# How the powder line of a rhombic ³¹P shift tensor responds to four changes

## Question and model

I consider a model $^{31}$P site in an amorphous phosphosilicate glass layer. I ask how its static NMR line responds when I (A) raise the field, (B) move the middle principal value, (C) raise the asymmetry at fixed anisotropy, or (D) let the site hop between two orientations.

I treat each site as an isolated spin 1/2 in a strong field, with the chemical shift taken to first order and no other broadening. All sites have the same principal values, contribute equally and are oriented isotropically. Frequencies are offsets from a reference line and are proportional to the field. If the field lies along the unit vector $\mathbf n$ in the principal frame,

$$\nu=\nu_1n_1^2+\nu_2n_2^2+\nu_3n_3^2,\qquad \nu_1<\nu_2<\nu_3 .$$

I write $a=\nu_2-\nu_1$, $b=\nu_3-\nu_2$ and $\Omega=a+b$. For the starting state I assume $\nu_1$ = −28 kHz, $\nu_2$ = 2 kHz and $\nu_3$ = 14 kHz, so every number below belongs to the model.

## Line shape

I put $n_3=u$ and call the azimuth about axis 3 $\varphi$. By symmetry I can take $u$ uniform on $[0,1]$ and $\varphi$ uniform on $[0,\pi/2]$. Then

$$\nu=g+(\nu_3-g)u^2,\qquad g=\nu_1\cos^2\varphi+\nu_2\sin^2\varphi .$$

For $\nu_2<\nu<\nu_3$ each $\varphi$ supplies one root $u$, where $d\nu/du=2\sqrt{(\nu_3-g)(\nu-g)}$. The line of unit area is therefore

$$I(\nu)=\frac1\pi\int_0^{\pi/2}\frac{d\varphi}{\sqrt{(\nu_3-g)(\nu-g)}} .$$

The substitution $\tan\varphi=\sqrt{\Omega/b}\,\tan\psi$ turns this into the complete elliptic integral $K(m)=\int_0^{\pi/2}(1-m\sin^2\psi)^{-1/2}d\psi$ and gives the Bloembergen–Rowland form

$$I(\nu)=\frac{K(m)}{\pi\sqrt{(\nu-\nu_1)(\nu_3-\nu_2)}},\qquad m=\frac{(\nu_2-\nu_1)(\nu_3-\nu)}{(\nu_3-\nu_2)(\nu-\nu_1)} .$$

Reversing the frequency axis exchanges the roles of $\nu_1$ and $\nu_3$, so for $\nu_1<\nu<\nu_2$

$$I(\nu)=\frac{K(m')}{\pi\sqrt{(\nu_3-\nu)(\nu_2-\nu_1)}},\qquad m'=\frac{(\nu_3-\nu_2)(\nu-\nu_1)}{(\nu_2-\nu_1)(\nu_3-\nu)} .$$

The line vanishes outside $[\nu_1,\nu_3]$. Since $K(0)=\pi/2$, its edges are steps of height

$$h_1=\frac{1}{2\sqrt{a\Omega}},\qquad h_3=\frac{1}{2\sqrt{b\Omega}} .\tag{1}$$

As $\nu\to\nu_2$, both $1-m$ and $1-m'$ behave as $\Omega|\nu-\nu_2|/(ab)$. With $K\simeq\tfrac12\ln[16/(1-m)]$ I find the same logarithmic divergence on both sides,

$$I\simeq\frac{1}{2\pi\sqrt{ab}}\ln\frac{16ab}{\Omega|\nu-\nu_2|} .$$

A site resonates below the divergence when $bn_3^2<an_1^2$. The azimuth about axis 2 is uniform, so these sites make up the fraction

$$W=\frac2\pi\arctan\sqrt{a/b} .\tag{2}$$

## Moments

Because $\langle n_i^2\rangle=1/3$, the mean is $\nu_{\rm iso}=(\nu_1+\nu_2+\nu_3)/3$. The deviations $d_i=\nu_i-\nu_{\rm iso}$ sum to zero. I relabel them so that $|d_{zz}|\ge|d_{xx}|\ge|d_{yy}|$ and define $\delta=\nu_{zz}-\nu_{\rm iso}$ and $\eta=(d_{yy}-d_{xx})/\delta$. Then $d_{xx}=-\delta(1+\eta)/2$ and $d_{yy}=-\delta(1-\eta)/2$, with $0\le\eta\le1$.

The averages $\langle n_i^4\rangle=1/5$ and $\langle n_i^2n_j^2\rangle=1/15$ for $i\ne j$ give the central second moment

$$M_2=\frac{2}{15}\sum_i d_i^2=\frac{\delta^2}{5}\left(1+\frac{\eta^2}{3}\right).\tag{3}$$

Likewise $\langle n_i^6\rangle=1/7$, $\langle n_i^4n_j^2\rangle=1/35$ and $\langle n_1^2n_2^2n_3^2\rangle=1/105$ give

$$M_3=\frac{8}{35}d_1d_2d_3=\frac{2}{35}\delta^3(1-\eta^2).\tag{4}$$

My starting state has $\nu_{\rm iso}$ = -4.0 kHz, $\delta=d_1$ = -24.0 kHz and $\eta$ = 0.50. I apply each change separately to this state.

## A. Raising the field

*Reasoning.* All offsets grow by one factor $f$, so the line stretches. Its area is fixed, so I expect lower steps and no transfer of weight across the divergence.

*Calculation.* The new line is $I(\nu/f)/f$. The steps scale as $1/f$, $M_2$ as $f^2$ and $M_3$ as $f^3$, while $W$ is unchanged. For $f$ = 1.5, $M_2$ rises by 125 % and both steps fall by 33.3 %.

## B. Lowering the middle principal value

*Reasoning.* I shift $\nu_2$ by $\epsilon$ = −6 kHz and hold the edges fixed. The divergence starts above the mean and moves toward it, so I expect a smaller variance at the same span. Near the lower edge $\nu-\nu_1=an_2^2+\Omega n_3^2$. A smaller $a$ brings more orientations within a given distance of that edge, so $h_1$ should rise. The larger $b$ should lower $h_3$ by the same argument.

*Calculation.* The deviation $d_2$ changes by $2\epsilon/3$ and the other two by $-\epsilon/3$. Equation (3) gives

$$\Delta M_2=\frac{4}{15}d_2\epsilon+\frac{4}{45}\epsilon^2 .$$

This is least at $\epsilon=-3d_2/2$, which puts $\nu_2$ midway between the edges. For my shift $\Delta M_2$ = -6.4 kHz², a fall of 5.1 %. By (1), $h_1$ rises by 11.8 % and $h_3$ falls by 18.4 %.

## C. Raising the asymmetry at fixed anisotropy

*Reasoning.* With $\delta<0$ and $\nu_{\rm iso}$ fixed, a larger $\eta$ leaves $\nu_1$ in place and pushes $\nu_2$ and $\nu_3$ apart about their midpoint. The variance should grow. Both $b$ and $\Omega$ increase, so the upper step must fall. At the lower edge two effects compete, since $a$ shrinks by as much as $\Omega$ grows. Because $a<\Omega$, their product decreases and the lower step must rise.

*Calculation.* Here $a=|\delta|(3-\eta)/2$, $b=|\delta|\eta$ and $\Omega=|\delta|(3+\eta)/2$, so

$$h_1=\frac{1}{|\delta|\sqrt{9-\eta^2}},\qquad h_3=\frac{1}{|\delta|\sqrt{2\eta(3+\eta)}} .$$

Raising $\eta$ to 0.8 lifts $h_1$ by 2.3 % and lowers $h_3$ by 24.1 %. By (3) and (4), $M_2$ rises by 12.0 % while $|M_3|$ falls by 52.0 %.

## D. Letting the site hop

*Reasoning.* I let the tensor hop between two equally populated orientations, turned by $\pm\chi$ about axis 2. I take the fast-exchange limit, in which the line is that of the averaged tensor. The hop mixes $\nu_1$ with $\nu_3$ and preserves both $\nu_2$ and the trace. I expect the edges to move inward and grow taller around a stationary divergence, and the variance to fall.

*Calculation.* The off-diagonal elements of the two orientations cancel, leaving

$$\nu_1'=\nu_1+q,\qquad \nu_3'=\nu_3-q,\qquad q=\Omega\sin^2\chi .$$

The order of the principal values is kept while $q<\min(a,b)$. The span becomes $\Omega\cos2\chi$, and $d_1+d_3$ is unchanged. Inserting $d_1^2+d_3^2=\tfrac12[(d_1+d_3)^2+\Omega^2]$ in (3) gives

$$\Delta M_2=-\frac{\Omega^2}{15}\sin^2 2\chi .$$

For an assumed $\chi$ = 0.35 rad, each edge moves by 4.94 kHz, which keeps the order. The second moment falls by 39.1 %, while $h_1$ rises by 25.1 % and $h_3$ by 49.1 %. Since $a>b$, subtracting $q$ from both increases their ratio, so by (2) weight moves to the low side of the divergence.

The divergence stays at 2.0 kHz only under the hop, which is also the only change that raises both steps. I plot the unit-area line $I(\nu)$ for the starting state and after each change, with $f$ = 1.5, $\epsilon$ = −6 kHz, $\eta$ = 0.8 and $\chi$ = 0.35 rad for A to D respectively. The peaks look finite only because the curves are sampled at discrete frequencies.

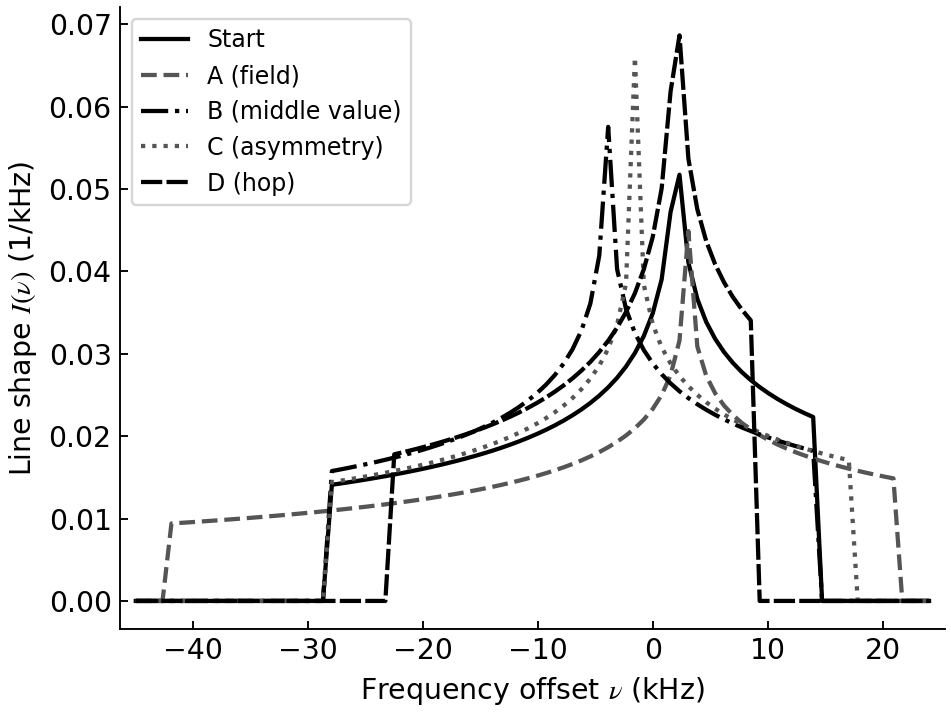

## Comparing the responses

I evaluate (1) to (4) for each set of principal values.

| Quantity | Start | A: field | B: middle value | C: asymmetry | D: hop |
|---|---|---|---|---|---|
| $\nu_1$ (kHz) | -28.0 | -42.0 | -28.0 | -28.0 | -23.1 |
| $\nu_2$ (kHz) | 2.0 | 3.0 | -4.0 | -1.6 | 2.0 |
| $\nu_3$ (kHz) | 14.0 | 21.0 | 14.0 | 17.6 | 9.1 |
| $h_1$ (1/kHz) | 0.0141 | 0.00939 | 0.0157 | 0.0144 | 0.0176 |
| $h_3$ (1/kHz) | 0.0223 | 0.0148 | 0.0182 | 0.0169 | 0.0332 |
| $W$ | 0.641 | 0.641 | 0.546 | 0.550 | 0.689 |
| $M_2$ (kHz²) | 124.8 | 280.8 | 118.4 | 139.8 | 76.0 |
| $M_3$ (kHz³) | -592 | -2000 | -201 | -284 | -341 |

Changes B and C both raise the asymmetry, to 0.82 and 0.8, yet they move $M_2$ in opposite directions. To see why, I substitute $|\delta|=2\Omega/(3+\eta)$ in (3) and compare the two derivatives:

$$\left(\frac{\partial M_2}{\partial\eta}\right)_{\delta}=\frac{2\delta^2\eta}{15},\qquad \left(\frac{\partial M_2}{\partial\eta}\right)_{\Omega}=-\frac{8\Omega^2(1-\eta)}{5(3+\eta)^3} .$$

For $0<\eta<1$ the first is positive and the second negative. A more rhombic tensor therefore has a larger second moment at fixed anisotropy and a smaller one at fixed span.